Cancellation of etch lag by deposition lag: limits and scaling

The statement under comment. At the floor of a feature with aspect ratio A, silicon etching, polymer deposition and polymer removal proceed at the rates R₀(1 − aA), D₀(1 − bA) and S₀(1 − cA). Deposition lasts t_d and the etch step lasts t_e in each cycle. The depth per cycle is independent of A to first order when

f = D₀t_d/(S₀t_e) = a/(a + b − c), which requires b > c.

Comment 1, at "aspect ratio"

A is depth divided by opening diameter. The coefficients a, b and c are pure numbers, with a > 0 and b, c ≥ 0. They are taken to be the same for every hole on the wafer, so diameter enters through A alone. A changes so little within one cycle that it is held constant there. The linear laws are used where all three rates are positive.

Comment 2, at "depth per cycle"

The etch step does two jobs in sequence. It first removes the floor polymer, of thickness D₀t_d(1 − bA), and then etches silicon for the time that is left. No silicon is removed during deposition or before the polymer is gone. The breakthrough time is

t_b = f t_e (1 − bA)/(1 − cA),

so f is the fraction of the etch step spent on breakthrough at A = 0. The depth per cycle is

h = R₀t_e (1 − aA)[1 − f(1 − bA)/(1 − cA)].

The quotient in the bracket can be written without approximation as

(1 − bA)/(1 − cA) = 1 − (b − c)A/(1 − cA).

A deeper floor therefore breaks through earlier when b > c. The time gained goes to silicon etching, which is slower there. To first order,

h/(R₀t_e) = 1 − f + A[−a(1 − f) + f(b − c)].

The first term in the square bracket is etch lag acting during the silicon time, and the second is the time gained. Their sum is −a + f(a + b − c), and setting it to zero gives the stated f.

Comment 3, at "requires b > c"

At balance, f/(1 − f) = a/(b − c). A real deposit needs f > 0, and breakthrough at A = 0 needs f < 1, so the left side is positive. Since a > 0, b must exceed c. Deposition lag by itself does not suffice: it has to exceed the lag of polymer removal, because slow removal returns the time that a thin deposit saves.

With b = c the formula gives f = 1 and no silicon is etched at A = 0. With b < c it gives f > 1 or f < 0, or has no finite value. Once b > c and f < 1, breakthrough occurs at every A in the range, since (1 − bA)/(1 − cA) does not exceed 1.

Comment 4, on the number of parameters

The quantities R₀, D₀, S₀, t_d and t_e enter the scaled depth h/(R₀t_e) through the single group f. The other groups are aA, bA and cA. Multiplying t_d and t_e by the same factor leaves f alone and multiplies h by that factor. Changing R₀ alone rescales h and does not disturb the balance.

The balance depends on one ratio of coefficients:

ρ = (b − c)/a, f* = 1/(1 + ρ), h(0) = R₀t_e ρ/(1 + ρ).

Here ρ compares the lag available for compensation with the lag to be compensated, and f* denotes the balanced f.

Comment 5, on the two ends of ρ

For large ρ,

f* = 1/ρ − 1/ρ² + …, h(0)/(R₀t_e) = 1 − 1/ρ + ….

A short breakthrough suffices, and the silicon time approaches the whole etch step.

For small ρ,

f* = 1 − ρ + ρ² − …, h(0)/(R₀t_e) = ρ − ρ² + ….

Nearly the whole etch step goes into removing polymer, and the depth per cycle vanishes in proportion to ρ. The crossover is ρ = 1, or b = a + c, where polymer removal and silicon etching share the etch step equally at A = 0.

Comment 6, on the price in time

Deposition also takes time. Let σ = S₀/D₀. Then t_d/t_e = σf* = σ/(1 + ρ), and the depth gained per unit of total time at A = 0 is

v = h(0)/(t_e + t_d) = R₀ρ/(1 + ρ + σ).

For small σ this is R₀[ρ/(1 + ρ)][1 − σ/(1 + ρ) + …]. For large σ it is R₀(ρ/σ)[1 − (1 + ρ)/σ + …]. The two leading forms meet at σ = 1 + ρ. There t_d = t_e, and v is half its value for instantaneous deposition.

Comment 7, at "to first order"

The remainder has a closed form. Put f = f* into h and collect terms:

h(A)/h(0) = (1 − aA)[1 + aA/(1 − cA)] = 1 − a(a − c)A²/(1 − cA).

The coefficient b has dropped out. It sets f* and h(0), but not the relative error that is left. For small A the error is −κA²(1 + cA + …), with κ = a(a − c). There are three cases.

c < a: depth per cycle falls with A, so a weaker lag remains.
c = a: depth per cycle is constant throughout the range of the linear laws.
c > a: depth per cycle rises with A, so the lag is inverted.

The middle case has a direct reading. When polymer and silicon etching slow down by the same factor, h is a difference of two linear functions of A. Cancelling its slope then cancels all its dependence on A.

Comment 8, on the comparison with an etch without deposition

With f = 0 the relative loss is aA. For c < a, the balanced loss divided by this one is (a − c)A/(1 − cA). It reaches 1 at A = 1/a, where silicon etching itself stops in the model. Below that point the balanced cycle has the smaller relative loss.

For c > a, the inverted lag equals aA in size at A = 1/(2c − a). This crossover lies inside the range A < 1/b when 2c − a > b. Beyond it, balancing leaves a larger relative deviation than it removed.

Comment 9, on the aspect ratio reached within a tolerance

Let ε be the tolerated relative loss, with c < a. Solving κA² = ε(1 − cA) gives

A_ε = [−cε + √(c²ε² + 4κε)]/(2κ) = √(ε/κ) − cε/(2κ) + ….

Without deposition the limit is ε/a. Balancing thus replaces a limit proportional to ε by one proportional to √ε at small ε.

The range itself ends at the smaller of 1/a and 1/b. If b > a, deposition stops first, and the loss at that end is a(a − c)/[b(b − c)]. If a > b, silicon etching stops first and the loss reaches 1. The crossover between these two endings is a = b.

Comment 10, on the curvature of the rate laws

A first-order balance uses the slopes at A = 0. The second-order remainder also needs the curvatures. Let the three factors be 1 − aA + a₂A², 1 − bA + b₂A² and 1 − cA + c₂A². At the same f*,

h(A)/h(0) = 1 + A²[−a(a − c) + a₂ − a(b₂ − c₂)/(b − c)] + ….

The reciprocal laws 1/(1 + aA), 1/(1 + bA) and 1/(1 + cA) have the same initial slopes and stay positive at every A. They give

h(A)/h(0) = 1 − abA²/[(1 + aA)(1 + bA)].

Now c has dropped out instead of b. At small A the loss is abA². At large A, h(A)/h(0) tends to (1/a + 1/b)/A. This tail meets the initial level at A = 1/a + 1/b, which marks the crossover from balanced to lagging growth. The balance condition survives the change of law; the size of the remainder does not.

Comment 11, on an f that is slightly wrong

Return to the linear laws. For any f below 1 the relative slope at A = 0 is

m = −a + (b − c)f/(1 − f).

For small f it is −a + (b − c)f + …, which is ordinary lag with a small repair. As f approaches 1 it is (b − c)/(1 − f) − (a + b − c), which grows without bound and means inverted lag. The sign changes at f*.

Let f = f*(1 + η) with small η. Then m = a(1 + 1/ρ)η + …. A fractional error in t_d therefore costs least at large ρ, where the factor tends to a, and grows as a/ρ at small ρ.

For c < a and η > 0, depth per cycle first rises and then falls. It returns to its initial value at

A_x = [f(b − c) − a(1 − f)]/{a[f(b − c) − c(1 − f)]} = (1 + 1/ρ)η/(a − c) + ….

Below A_x the timing error dominates the remainder, and above A_x the quadratic loss does.

Comment 12, on a model array of holes, one cycle at a time

Take holes of 5 µm and 10 µm on one wafer, both to be etched to 50 µm. Their final aspect ratios are A₁ = 10 and A₂ = 5. The model parameters are assumed: a = 0.02, b = 0.05, c = 0.01, R₀ = 100 nm/s, S₀ = 20 nm/s, D₀ = 10 nm/s and t_e = 6 s. All numbers below belong to this model.

The ratio ρ is 2, so f* = 0.333 and t_d = 4 s. The linear laws hold up to A = 1/b = 20, which lies beyond both final aspect ratios. The etch step then divides as follows.

A = 0: breakthrough 2 s, depth per cycle 400.0 nm
A = 5: breakthrough 1.58 s, depth per cycle 397.9 nm
A = 10: breakthrough 1.11 s, depth per cycle 391.1 nm

At the last aspect ratio the balanced loss is 2.22 %, against 20 % without deposition. Reciprocal laws with the same a, b and c would leave 5.56 %, so in this model the curvature of the rate laws matters at the final depth.

How does the lag left after balancing depend on the lag of polymer removal? The plot shows h(A)/h(0) under the linear laws with a = 0.02 and b = 0.05 held fixed, for c = 0.01, 0.02 and 0.03, each at its own f*, and for the etch without deposition. All three balanced curves start with zero slope; with increasing A the first falls, though far less than the curve without deposition, the second stays level, and the third rises into inverted lag.

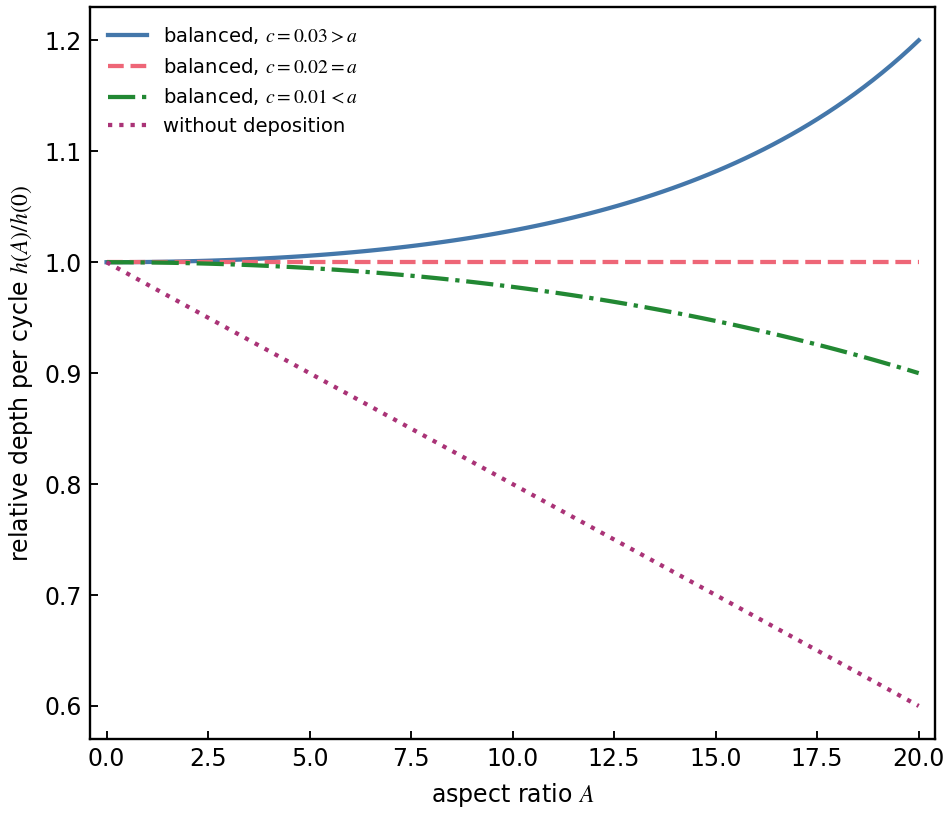

For a tolerance of 1 % in depth per cycle, A_ε is 6.83; without deposition it is 0.500. If t_d is set 5 % too long, the return point A_x is 6.67, and its leading form gives 7.50. The total-time speed at A = 0 is 40 nm/s.

Comment 13, at "per cycle" when the holes are finished

The two holes pass through all aspect ratios from 0 to their final values, so their final lag is an accumulated one. Treat depth z as a continuous function of the cycle number n, with dz/dn = h(z/w) for diameter w. The number of cycles to depth Z is

N = w ∫ dA/h(A), from A = 0 to A = Z/w.

For the balanced cycle this gives

N = [Z/h(0)][1 + κZ²/(3w²) + …].

Without deposition it gives

N = −[w/(aR₀t_e)] ln(1 − aZ/w) = [Z/(R₀t_e)][1 + aZ/(2w) + …].

At equal depth, halving the diameter multiplies the leading relative excess by 4 in the balanced cycle and by 2 without deposition.

For the array, the balanced recipe needs 125.9 cycles for the narrow hole and 125.2 for the wide one, a difference of 0.56 %. Without deposition the difference is 5.9 %.

Comment 14, on matching two holes at a finite depth

Two holes can be matched at a finite depth by a small deliberate excess of polymer. With initial relative slope m, the mean of h(0)/h over the aspect ratios from 0 to A is 1 − mA/2 + κA²/3 to leading order. This counts aA, bA and cA as small and mA as of second order in them. Equal means for A₁ and A₂ require

m = (2/3)κ(A₁ + A₂).

By Comment 11 the deposition time must therefore be multiplied by 1 + η, where

η = (2/3)(a − c)(A₁ + A₂)ρ/(1 + ρ).

The correction vanishes as the final depth goes to zero, which recovers f*. It is positive for c < a and negative for c > a.

For the array η is 6.67 %, which lengthens deposition to 4.27 s. Integrating the full depth per cycle with this setting leaves a difference of 0.087 % in the number of cycles, less than a third of the difference left by f*. The balance at A = 0 is thus the shallow limit of a matching condition that shifts linearly with final depth.